# What does a Fowler plot of a Cu/p-Si waveguide detector determine, and how well?

**Question**

My exercise concerns a plasmonic waveguide detector, a copper strip on p-type silicon operated at 1550 nm. Light absorbed in the copper creates hot holes, and those that cross the Schottky barrier $\phi$ form the photocurrent. The readings below are made up for the exercise. $\mathcal R$ is the photocurrent per optical power absorbed in the copper.

| Wavelength (nm) | 1310 | 1400 | 1480 | 1550 | 1625 |
|---|---|---|---|---|---|
| $\mathcal R$ (mA/W) | 2.08 | 1.68 | 1.47 | 1.23 | 1.00 |

Each reading has an independent relative standard error $\sigma$ of 2 %. The power calibration adds two further independent standard errors: a common factor of 10 %, and a tilt, linear in photon energy, of 3 % from one end of the range to the other.

Can I fit the internal yield with $Y=(h\nu-\phi)^2/(8E_F\,h\nu)$? Which parameters follow, and how do the errors carry through to them?

**Answer**

The readings give the barrier and one amplitude. That amplitude combines the Fermi energy with the hole mass of the semiconductor, as the derivation of the yield shows.

## 1. The yield for hot holes

Write $x=h\nu$ and let $q$ be the elementary charge. The internal yield, the number of collected holes per absorbed photon, is $Y=x\mathcal R/q$. The model has these premises:

- The copper is a free-electron metal with electron mass $m$ and a sharp Fermi step. Its Fermi energy $E_F>x$ is measured from the band bottom.
- Each absorbed photon makes one hole at a depth $\varepsilon$ below the Fermi level. The depth is uniform over $0<\varepsilon<x$, and the direction of motion is isotropic.
- Holes do not scatter, and the metal is thick: a hole moving away from the interface does not return.
- The silicon has one isotropic parabolic valence band of mass $\mu m$. Its top lies at zero wave vector, at a depth $\phi$ below the Fermi level.
- The flat interface conserves energy and parallel wave vector. Every hole that finds a state in the silicon crosses and is collected.

The largest photon energy, 0.946 eV, is below the silicon gap of 1.12 eV (compiled value at 300 K, Wing 2021), so the model contains no band-to-band current.

A hole of depth $\varepsilon$ in the metal has $\hbar^2k^2/2m=E_F-\varepsilon$. The silicon offers a state if $\hbar^2k_\parallel^2/(2\mu m)\le\varepsilon-\phi$. With $k_\parallel=k\sin\theta$ and $\theta$ measured from the interface normal, the hole escapes inside a cone of half-angle $\theta_c$:

$$\sin^2\theta_c=u=\frac{\mu(\varepsilon-\phi)}{E_F-\varepsilon}.$$

For $0\le u\le1$ this cone holds the fraction $P=\tfrac12(1-\cos\theta_c)$ of all directions. Averaging over the depth gives

$$Y=\frac1x\int_\phi^x P\,d\varepsilon,\qquad P=\frac{1-\sqrt{1-u}}{2}.\tag{1}$$

Put $W=E_F-\phi$, $d=\varepsilon-\phi$ and $\Delta=x-\phi$, so that $u=\mu d/(W-d)$. For $\Delta\ll W$ and $\mu\Delta\ll W$,

$$P=\frac u4+\frac{u^2}{16}+\dots=\frac{\mu d}{4W}\left[1+\left(1+\frac\mu4\right)\frac dW+\dots\right].$$

Integration over $0<d<\Delta$ gives the Fowler yield and its first correction:

$$\boxed{Y=C\,\frac{(x-\phi)^2}{x}\,\bigl[1+\kappa\Delta+\dots\bigr]},\qquad C=\frac{\mu}{8W},\qquad\kappa=\frac{4+\mu}{6W}.\tag{2}$$

For electrons entering a conduction band, the kinetic energy in the metal is $E_F+\varepsilon$, and the same steps give the leading term with $W=E_F+\phi$. For either carrier, your formula is the leading term with $\mu=1$ and $\phi\ll E_F$.

The leading term contains $\mu$ and $E_F$ through the single combination $C$, so a fit of it cannot separate them.

## 2. The inversion

Leave out $\kappa\Delta$ until section 5. Then

$$z\equiv\sqrt{xY}=a\,(x-\phi),\qquad a=\sqrt C,$$

is a straight line in $x$. Your readings become:

| $x$ (eV) | 0.9464 | 0.8856 | 0.8377 | 0.7999 | 0.7630 |
|---|---|---|---|---|---|
| $z$ ($\sqrt{\text{eV}}$) | 0.0432 | 0.0363 | 0.0321 | 0.0281 | 0.0241 |

To first order, $z_i$ has the standard error $\sigma z_i/2$. The least-squares weights are therefore

$$w_i=\frac{1}{S z_i^2},\qquad S=\sum_i z_i^{-2}.$$

Write $\langle f\rangle=\sum_i w_if_i$, $\bar x=\langle x\rangle$, $\bar z=\langle z\rangle$, $y=x-\bar x$ and $V=\langle y^2\rangle$. Minimising

$$\chi^2=\sum_i\left(\frac{z_i-z_{\text{model}}(x_i)}{\sigma z_i/2}\right)^2$$

over the straight lines gives

$$a=\frac{\langle yz\rangle}{V},\qquad\phi=\bar x-\frac{\bar z}{a}.\tag{3}$$

Here $\bar x$ = 0.8222 eV and $\sqrt V$ = 0.0589 eV. The fit returns $\phi$ = 0.527 eV and $C$ = 0.0105 eV⁻¹, with $\chi^2$ = 2.6 for three degrees of freedom.

Your formula would read $1/(8C)$ = 11.9 eV as the Fermi energy. By (2), that number is $(E_F-\phi)/\mu$.

## 3. Random errors

Hold the weights fixed and work to first order in the errors. Both $\bar z$ and $a$ are then linear in the $z_i$. Since $w_i\operatorname{var}z_i=\sigma^2/(4S)$ is the same for every point,

$$\operatorname{var}\bar z=\frac{\sigma^2}{4S},\qquad\operatorname{var}a=\frac{\sigma^2}{4SV},\qquad\operatorname{cov}(\bar z,a)=\frac{\sigma^2\langle y\rangle}{4SV}=0.$$

Let $D=\bar x-\phi=\bar z/a$ be the distance over which the line is extrapolated. Differentiating (3) and $C=a^2$ gives

$$\delta\phi=\frac{D\,\delta a-\delta\bar z}{a},\qquad\frac{\delta C}{C}=\frac{2\,\delta a}{a}.\tag{4}$$

The standard errors and the correlation coefficient $\rho$ of $\phi$ and $C$ follow:

$$\sigma_\phi=\frac{\sigma}{2a\sqrt S}\sqrt{1+\frac{D^2}{V}},\qquad\frac{\sigma_C}{C}=\frac{\sigma}{a\sqrt{SV}},\qquad\rho=\frac{D}{\sqrt{D^2+V}}.$$

Your data give $\sigma_\phi$ = 6.9 meV, $\sigma_C/C$ = 4.6 % and $\rho$ = 0.98. The threshold lies 5.0 times the spread $\sqrt V$ below the centre of the data. The slope error therefore dominates $\sigma_\phi$, and a steeper line raises both $\phi$ and $C$.

## 4. Calibration errors

Multiply the readings by $1+b+t\Delta$, where $b$ and $t\Delta$ are small. On the fitted line this changes $z$ by $\delta z=\tfrac a2(b\Delta+t\Delta^2)$. With $\Delta=D+y$ and $M=\langle y^3\rangle$,

$$\delta\bar z=\frac a2\left[bD+t(D^2+V)\right],\qquad\delta a=\frac a2\left[b+t\left(2D+\frac MV\right)\right].$$

Inserting these in (4) gives

$$\delta\phi=tL,\qquad\frac{\delta C}{C}=b+tG,\tag{5}$$

$$L=\frac12\left(D^2-V+\frac{DM}{V}\right),\qquad G=2D+\frac MV.$$

For your data, $L$ = 0.0489 eV² and $G$ = 0.638 eV.

The common factor $b$ cancels from the barrier. An energy-independent interface transmission below one would act as such a factor: it would lower $C$ and leave $\phi$ unchanged.

A tilt does move the barrier. Dividing your end-to-end tilt by the span of photon energies gives a standard error in $t$ of 0.164 eV⁻¹. I take the tilt to pivot at $\bar x$, so it comes with $b=-tD$ and contributes $\delta C/C=t(G-D)$.

| Source | Error of $\phi$ (meV) | Error of $C$ (%) |
|---|---|---|
| Random errors | 6.9 | 4.6 |
| Common factor | 0 | 10.0 |
| Tilt | 8.0 | 5.6 |
| Sum in quadrature | 10.6 | 12.3 |

The tilt is the largest contribution to the error of the barrier, and the common factor is the largest for the amplitude.

## 5. The next order and the result

To evaluate $\mu$ and $\kappa$, take an assumed Fermi energy of 7.0 eV for the model metal. The results from here on belong to the model with that assumption.

The straight-line fit gives $\mu=8CW$ = 0.54 and hence $\kappa$ = 0.117 eV⁻¹. The omitted factor $1+\kappa\Delta$ in (2) has the form of a tilt with $t=\kappa$ and $b=0$. By (5), the straight line overestimates $\phi$ by $\kappa L$ = 5.7 meV and $C$ by the fraction $\kappa G$ = 7.5 %. I correct both to first order, replacing $\phi$ by $\phi-\kappa L$ and $C$ by $C(1-\kappa G)$, and then recompute $\mu$.

At fixed $E_F$, the error of the mass ratio is

$$\frac{\delta\mu}{\mu}=\frac{\delta C}{C}-\frac{\delta\phi}{W}.$$

For the random errors, the two terms have the correlation $\rho$ of section 3. For the tilt, both follow from the same $t$. With the errors taken from the straight-line fit, the inferred parameters are

**$\phi$ = 0.521 ± 0.011 eV and $\mu$ = 0.50 ± 0.06.**

These values satisfy the premises of the expansion. At the highest photon energy, $\Delta/W$ = 0.066, and $u$ reaches 0.035.

Inserting them in the unexpanded integral (1) gives $\chi^2$ = 2.7 and an internal yield of 0.098 % at 1550 nm. This $\chi^2$ differs from that of the straight line by less than one, so your readings do not resolve the curvature that could separate $\mu$ from $E_F$. The quoted $\mu$ remains conditional on the assumed Fermi energy and scales, at leading order, as $E_F-\phi$.

The plot below shows $z=\sqrt{xY}$ against photon energy for your five readings, the straight-line fit, and the unexpanded integral (1) with $\phi$ = 0.521 eV, $\mu$ = 0.50 and the assumed $E_F$ = 7.0 eV. The two curves nearly coincide across the readings and reach zero only 5.7 meV apart. The straight line is extrapolated over $D$ = 0.30 eV from the centre of the data to its threshold, which is why a small change of slope moves the barrier.

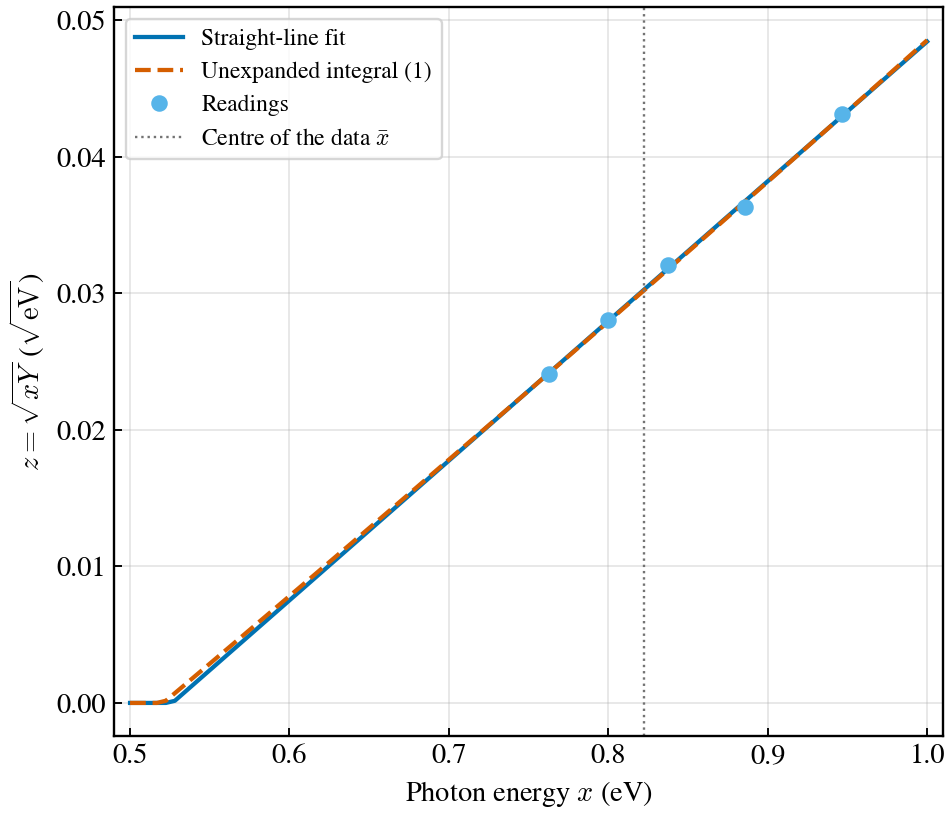

